\section{Loss, relaxation and dispersion in a structurally damped coating}

\subsection{The question}

An amorphous Ta$_2$O$_5$ coating is modelled as a homogeneous, isotropic, linear viscoelastic solid with structural damping, that is, with a loss tangent nearly independent of frequency. Its relaxation times are spread evenly in $\ln\tau$ between a shortest time $\tau_1$ and a longest time $\tau_2$. One feature of this model is changed at a time:
\begin{enumerate}
\item[(a)] the frequency is raised;
\item[(b)] all relaxation strengths are reduced by one factor;
\item[(c)] the spectrum is extended to longer times at the same level;
\item[(d)] the spectrum is extended to shorter times at the same level;
\item[(e)] all relaxation times are shortened by one factor;
\item[(f)] the spectrum is compressed on the logarithmic time axis at fixed total relaxation.
\end{enumerate}
In which direction, and by how much, do the shear wave speed, the loss and the total relaxation respond?

\subsection{The sum rule}

Let a shear stress $\sigma(t)$ produce the shear strain
\begin{equation}
\varepsilon(t)=J_U\,\sigma(t)+\int_0^\infty \psi(s)\,\sigma(t-s)\,ds .
\label{eq:causal}
\end{equation}
The integral contains past stresses alone, which is the statement of causality. The unrelaxed compliance $J_U$ gives the instantaneous response. The function $\psi$ is taken to be absolutely integrable, which excludes steady viscous flow. Under a constant stress the compliance then approaches the relaxed value
\begin{equation}
J_R=J_U+\int_0^\infty\psi(s)\,ds .
\label{eq:JR}
\end{equation}
With the time factor $e^{i\omega t}$ and the convention $J^*=J_1-iJ_2$, equation (\ref{eq:causal}) gives
\begin{equation}
J_1=J_U+\int_0^\infty\psi(s)\cos\omega s\,ds,\qquad
J_2=\int_0^\infty\psi(s)\sin\omega s\,ds .
\label{eq:J12}
\end{equation}
Integrate $J_2$ over $\ln\omega$ between finite limits $\omega_a$ and $\omega_b$. The order of integration may be exchanged, and
\begin{equation}
\int_{\omega_a}^{\omega_b}J_2\,\frac{d\omega}{\omega}
=\int_0^\infty\psi(s)\left[\mathrm{Si}(\omega_b s)-\mathrm{Si}(\omega_a s)\right]ds,
\qquad \mathrm{Si}(x)=\int_0^x\frac{\sin y}{y}\,dy .
\end{equation}
The sine integral is bounded, vanishes at zero and tends to $\pi/2$ at infinity. By dominated convergence the limits $\omega_a\to0$ and $\omega_b\to\infty$ may be taken under the integral:
\begin{equation}
\int_0^\infty J_2(\omega)\,d\ln\omega=\frac{\pi}{2}\,(J_R-J_U).
\label{eq:sum}
\end{equation}
The shape of $\psi$ has dropped out. This is the zero-frequency form of the Kramers--Kronig relation
\begin{equation}
J_1(\omega)-J_U=\frac{2}{\pi}\,\mathrm{P}\!\!\int_0^\infty
\frac{\alpha\,J_2(\alpha)}{\alpha^2-\omega^2}\,d\alpha ,
\end{equation}
where P denotes the principal value and $J^*$ is taken to be differentiable at $\omega$.

\subsection{From the sum rule to logarithmic dispersion}

The sum rule fixes the area under the loss. A local relation between loss and dispersion needs a further premise about the spectrum. Let $X(\ln\tau)\ge0$ be the relaxation strength per unit of $\ln\tau$, so that
\begin{equation}
J_1=J_U+\int_{-\infty}^{\infty}\frac{X\,d\ln\tau}{1+\omega^2\tau^2},\qquad
J_2=\int_{-\infty}^{\infty}\frac{X\,\omega\tau\,d\ln\tau}{1+\omega^2\tau^2}.
\label{eq:spectrum}
\end{equation}
With $u=\ln\omega\tau$, the loss and the slope of the storage compliance become
\begin{equation}
J_2=\int_{-\infty}^{\infty}\frac{X\,du}{2\cosh u},\qquad
-\frac{dJ_1}{d\ln\omega}=\int_{-\infty}^{\infty}\frac{X\,du}{2\cosh^2u}.
\label{eq:kernels}
\end{equation}
Both kernels are centred on $\omega\tau=1$. Their areas are $\pi/2$ and 1. If $X$ is constant over the range in which the kernels carry weight, it can be taken out of both integrals, and
\begin{equation}
J_2=-\frac{\pi}{2}\,\frac{dJ_1}{d\ln\omega}.
\label{eq:local}
\end{equation}
A linear variation of $X$ across this range leaves (\ref{eq:local}) intact, because the kernels are even in $u$. A quadratic variation adds $(\pi^3/24)\,X''$ to the right-hand side, with $X''$ the second derivative with respect to $\ln\tau$ at $\omega\tau=1$.

Define $Q^{-1}=J_2/J_1$, the loss tangent. A plane shear wave $e^{i(\omega t-kx)}$ in an unbounded medium with the density $\rho$ and compliance of the coating has $k=\omega\sqrt{\rho J^*}$. Its phase speed is
\begin{equation}
v=\frac{\omega}{\mathrm{Re}\,k}
=\left[\frac{2}{\rho\,(|J^*|+J_1)}\right]^{1/2}
=\frac{1}{\sqrt{\rho J_1}}\left[1-\frac{1}{8Q^2}+\dots\right].
\label{eq:speed}
\end{equation}
To first order in $1/Q$, (\ref{eq:local}) and (\ref{eq:speed}) give
\begin{equation}
\frac{d\ln v}{d\ln\omega}=-\frac12\,\frac{d\ln J_1}{d\ln\omega}=\frac{1}{\pi Q}.
\label{eq:slope}
\end{equation}
For nearly constant $Q$ and $|\ln(\omega/\omega_0)|\ll\pi Q$, integration from a reference frequency $\omega_0$ yields
\begin{equation}
v(\omega)=v(\omega_0)\left[1+\frac{1}{\pi Q}\ln\frac{\omega}{\omega_0}\right].
\label{eq:log}
\end{equation}

\subsection{The model spectrum}

For the coating, $X=X_0$ between $\tau_1$ and $\tau_2$, and $X=0$ elsewhere. The integrals (\ref{eq:spectrum}) are then
\begin{align}
J_1&=J_U+X_0\left[\ln\frac{\tau_2}{\tau_1}
-\frac12\ln\frac{1+\omega^2\tau_2^2}{1+\omega^2\tau_1^2}\right],\nonumber\\
J_2&=X_0\left[\arctan\omega\tau_2-\arctan\omega\tau_1\right].
\label{eq:box}
\end{align}
The total relaxation is $J_R-J_U=X_0\ln(\tau_2/\tau_1)$. Inside the band, where $\omega\tau_1\ll1\ll\omega\tau_2$,
\begin{equation}
J_1\simeq J_U+X_0\ln\frac{1}{\omega\tau_1},\qquad
J_2\simeq\frac{\pi}{2}X_0 .
\label{eq:band}
\end{equation}
At a given frequency the processes with $\omega\tau<1$ have relaxed and contribute to $J_1$. The slower ones are frozen.

Equation (\ref{eq:band}) also gives $X_0/J_1=2/(\pi Q)$. Since $\Delta v/v=-\Delta J_1/(2J_1)$ for a small change at fixed density, every change of the model obeys
\begin{equation}
\frac{\Delta v}{v_0}=-\frac{1}{\pi Q_0}\,\frac{\Delta J_1}{X_0}.
\label{eq:response}
\end{equation}
Here $v_0$, $Q_0$ and $X_0$ belong to the unchanged coating at the reference frequency. For the speed, the task reduces to finding the change of $J_1$ in units of $X_0$.

\subsection{Prediction by reasoning}

\paragraph{(a) Higher frequency.} Raising $\omega_0$ to $\omega_1$ freezes the processes with relaxation times between $1/\omega_1$ and $1/\omega_0$. The compliance falls by $X_0\ln(\omega_1/\omega_0)$, and the wave speeds up:
\begin{equation}
\frac{\Delta v}{v_0}=+\frac{1}{\pi Q_0}\ln\frac{\omega_1}{\omega_0}.
\end{equation}
The loss stays on its plateau. The total relaxation belongs to the spectrum as a whole and does not change.

\paragraph{(b) Weaker relaxation.} Let all strengths be multiplied by $g<1$ at fixed $J_U$. The area in (\ref{eq:sum}) shrinks by the factor $g$, and so does the loss at each frequency. The speed at $\omega_0$ rises, because less compliance has relaxed there:
\begin{equation}
\frac{\Delta v}{v_0}=+\frac{1-g}{\pi Q_0}\ln\frac{1}{\omega_0\tau_1}.
\end{equation}
The slope of $v$ against $\ln\omega$ is reduced by the factor $g$ as well. A less lossy coating of this kind is both faster at $\omega_0$ and less dispersive.

\paragraph{(c) Extension to longer times.} Let $\tau_2$ be multiplied by $m>1$ at fixed $X_0$. The added processes are frozen at $\omega_0$. Neither expression in (\ref{eq:band}) contains $\tau_2$, so the speed and the loss at $\omega_0$ stay as they were. The area under the loss nevertheless grows, at frequencies near and below $1/\tau_2$, and $J_R$ rises by $X_0\ln m$. The coating becomes softer under static load without a sign of it at $\omega_0$.

\paragraph{(d) Extension to shorter times.} Let $\tau_1$ be divided by the same $m$, at fixed $X_0$ and $J_U$. The total relaxation grows by the same amount as in (c). This time the added processes are faster than the wave, and they soften the coating at $\omega_0$:
\begin{equation}
\frac{\Delta v}{v_0}=-\frac{\ln m}{\pi Q_0}.
\end{equation}
The loss plateau at $\omega_0$ keeps its height $J_2$.

\paragraph{(e) Faster relaxation.} Let all relaxation times be multiplied by $b<1$ at fixed strengths. In (\ref{eq:spectrum}) frequency and time enter through the product $\omega\tau$ alone, so the changed coating at $\omega_0$ has the compliance of the old one at the lower frequency $b\omega_0$. Hence
\begin{equation}
\frac{\Delta v}{v_0}=-\frac{1}{\pi Q_0}\ln\frac1b .
\end{equation}
The curve $J_2(\ln\omega)$ is displaced without change of shape. Its area, and with it $J_R-J_U$, is preserved.

\paragraph{(f) Compression at fixed total relaxation.} Let the width $\ln(\tau_2/\tau_1)$ be multiplied by $q<1$ about the mean logarithmic time $\ln\tau_c$, with $\tau_c=\sqrt{\tau_1\tau_2}$. The sum rule fixes the area, so the level must rise to $X_0/q$. The loss plateau and the dispersion inside the new band grow by $1/q$. For the speed at $\omega_0$, write (\ref{eq:band}) with the new level and the new shortest time. The change of compliance is
\begin{equation}
\Delta J_1=-X_0\left(\frac1q-1\right)\ln(\omega_0\tau_c),
\end{equation}
and (\ref{eq:response}) gives
\begin{equation}
\frac{\Delta v}{v_0}=+\frac{1}{\pi Q_0}\left(\frac1q-1\right)\ln(\omega_0\tau_c).
\end{equation}
The sign depends on the position of $\omega_0$ in the band. For $\omega_0\tau_c>1$, compression moves relaxation strength from the relaxed to the frozen side, and the speed rises. For $\omega_0\tau_c<1$ it falls, although the loss rises in both cases.

\subsection{Prediction by calculation}

The model coating has the assumed level $X_0/J_U=$ 6 × 10⁻⁴ and the assumed limits $\tau_1=$ 10⁻¹¹ s and $\tau_2=$ 10⁵ s. The reference frequency is $\omega_0/2\pi=$ 1000 Hz. Equations (\ref{eq:box}) give $Q_0^{-1}=$ 9.33 × 10⁻⁴, and the total relaxation is 2.21 \% of $J_U$. The coefficient in the logarithmic law is $1/(\pi Q_0)=$ 2.97 × 10⁻⁴, so the speed rises by 0.0684 \% per decade of frequency.

The changes are as follows: (a) the frequency is raised to 10⁸ Hz; (b) $g=$ 0.5; (c) and (d) $m=$ 10; (e) $b=$ 0.01; (f) $q=$ 0.5. The column ``estimate'' in the table uses the formulas of the preceding subsection. The column ``full'' uses the compliances (\ref{eq:box}) and the unexpanded speed in (\ref{eq:speed}). Loss and total relaxation are given as ratios of the new to the old value.

\begin{center}
\begin{tabular}{llllll}
\hline
Change & Speed & \multicolumn{2}{c}{$|\Delta v|/v_0$ (\%)} & $Q^{-1}$ & $J_R-J_U$\\
 & & estimate & full & ratio & ratio\\
\hline
(a) higher frequency & rises & 0.342 & 0.344 & 1.003 & 1\\
(b) weaker relaxation & rises & 0.246 & 0.247 & 0.5025 & 0.500\\
(c) longer times & unchanged & 0 & below 1 × 10⁻⁷ & 1.000 & 1.06\\
(d) shorter times & falls & 0.0684 & 0.0683 & 0.9986 & 1.06\\
(e) faster relaxation & falls & 0.137 & 0.137 & 0.9973 & 1\\
(f) compression & rises & 0.0546 & 0.0546 & 2.001 & 1\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in every row. The estimates omit terms of second order in $\Delta J_1/J_1$ and $1/Q$ and the contributions of the band edges; these terms account for the differences between the two speed columns. The loss ratios differ from the plateau values $1$, $g$ and $1/q$ because $Q^{-1}$ contains $J_1$ in its denominator and because $J_2$ has its own edge terms.

For change (a) the storage modulus $M_1=\mathrm{Re}(1/J^*)$ rises by 0.689 \%. To first order this is twice the relative change of speed, since $M_1\simeq1/J_1=\rho v^2$. In the weakened coating of change (b), the same step in frequency raises the speed by 0.172 \%, compared with 0.344 \% before the change.

For change (f), $\omega_0\tau_c=$ 6.28, which places the reference frequency on the side where compression raises the speed. Here the loss and the speed at $\omega_0$ increase together. In change (b) the speed increases while the loss decreases. The logarithmic law links the loss to the slope of the speed, and the value of the speed at one frequency depends in addition on how much relaxation lies at shorter times.

The wave speed relative to its unrelaxed value $1/\sqrt{\rho J_U}$ is plotted against frequency, to first order in $1/Q$, for the unchanged coating with $X_0/J_U=$ 6 × 10⁻⁴, $\tau_1=$ 10⁻¹¹ s and $\tau_2=$ 10⁵ s, and for changes (b) with $g=$ 0.5 and (f) with $q=$ 0.5, at fixed $\rho$ and $J_U$. At $\omega_0$ both changed coatings are faster than the original, but the curve for (b) is flatter there and the curve for (f) steeper. At low frequency the curve for (f) rejoins that of the unchanged coating, because the total relaxation is the same.

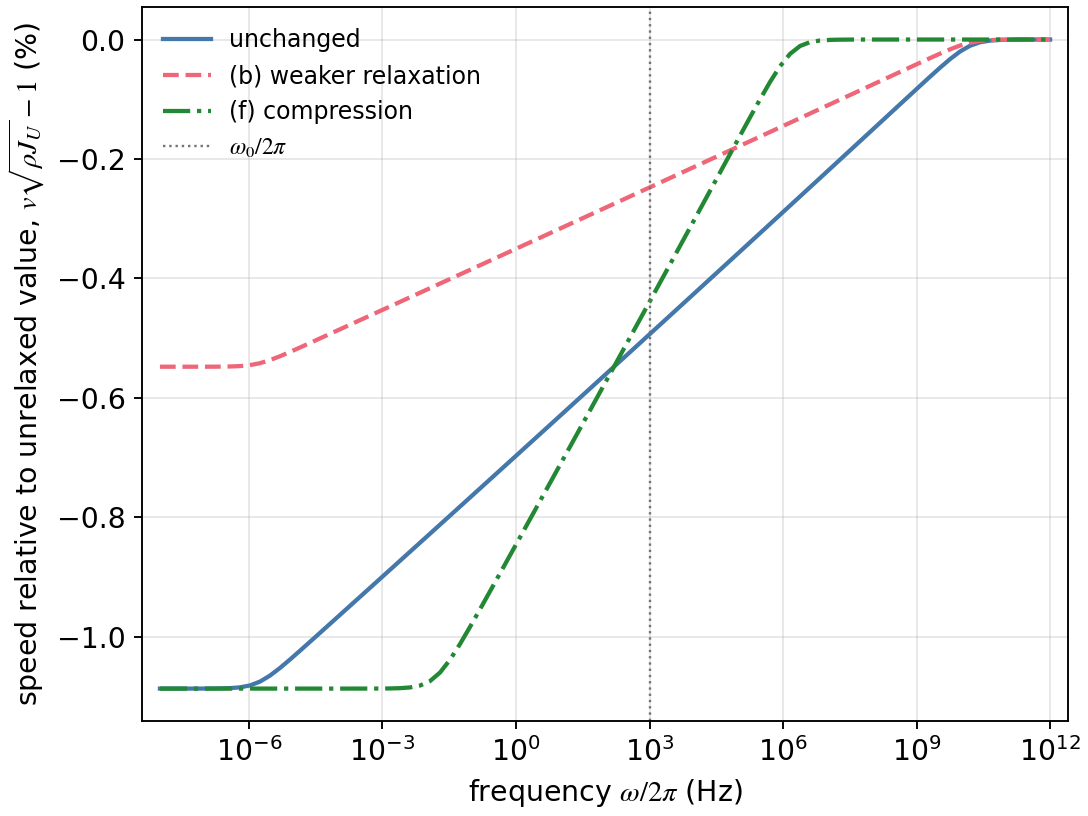

Changes (c) and (d) separate the two statements in the same way. Both enlarge the area in (\ref{eq:sum}) by $(\pi/2)X_0\ln m$, and both leave the plateau of $J_2$ at $\omega_0$ in place. The sum rule therefore predicts the same increase of the static compliance, 0.138 \% of $J_U$, for each. At $\omega_0$ they differ: the added slow processes are frozen, and the added fast ones lower the speed.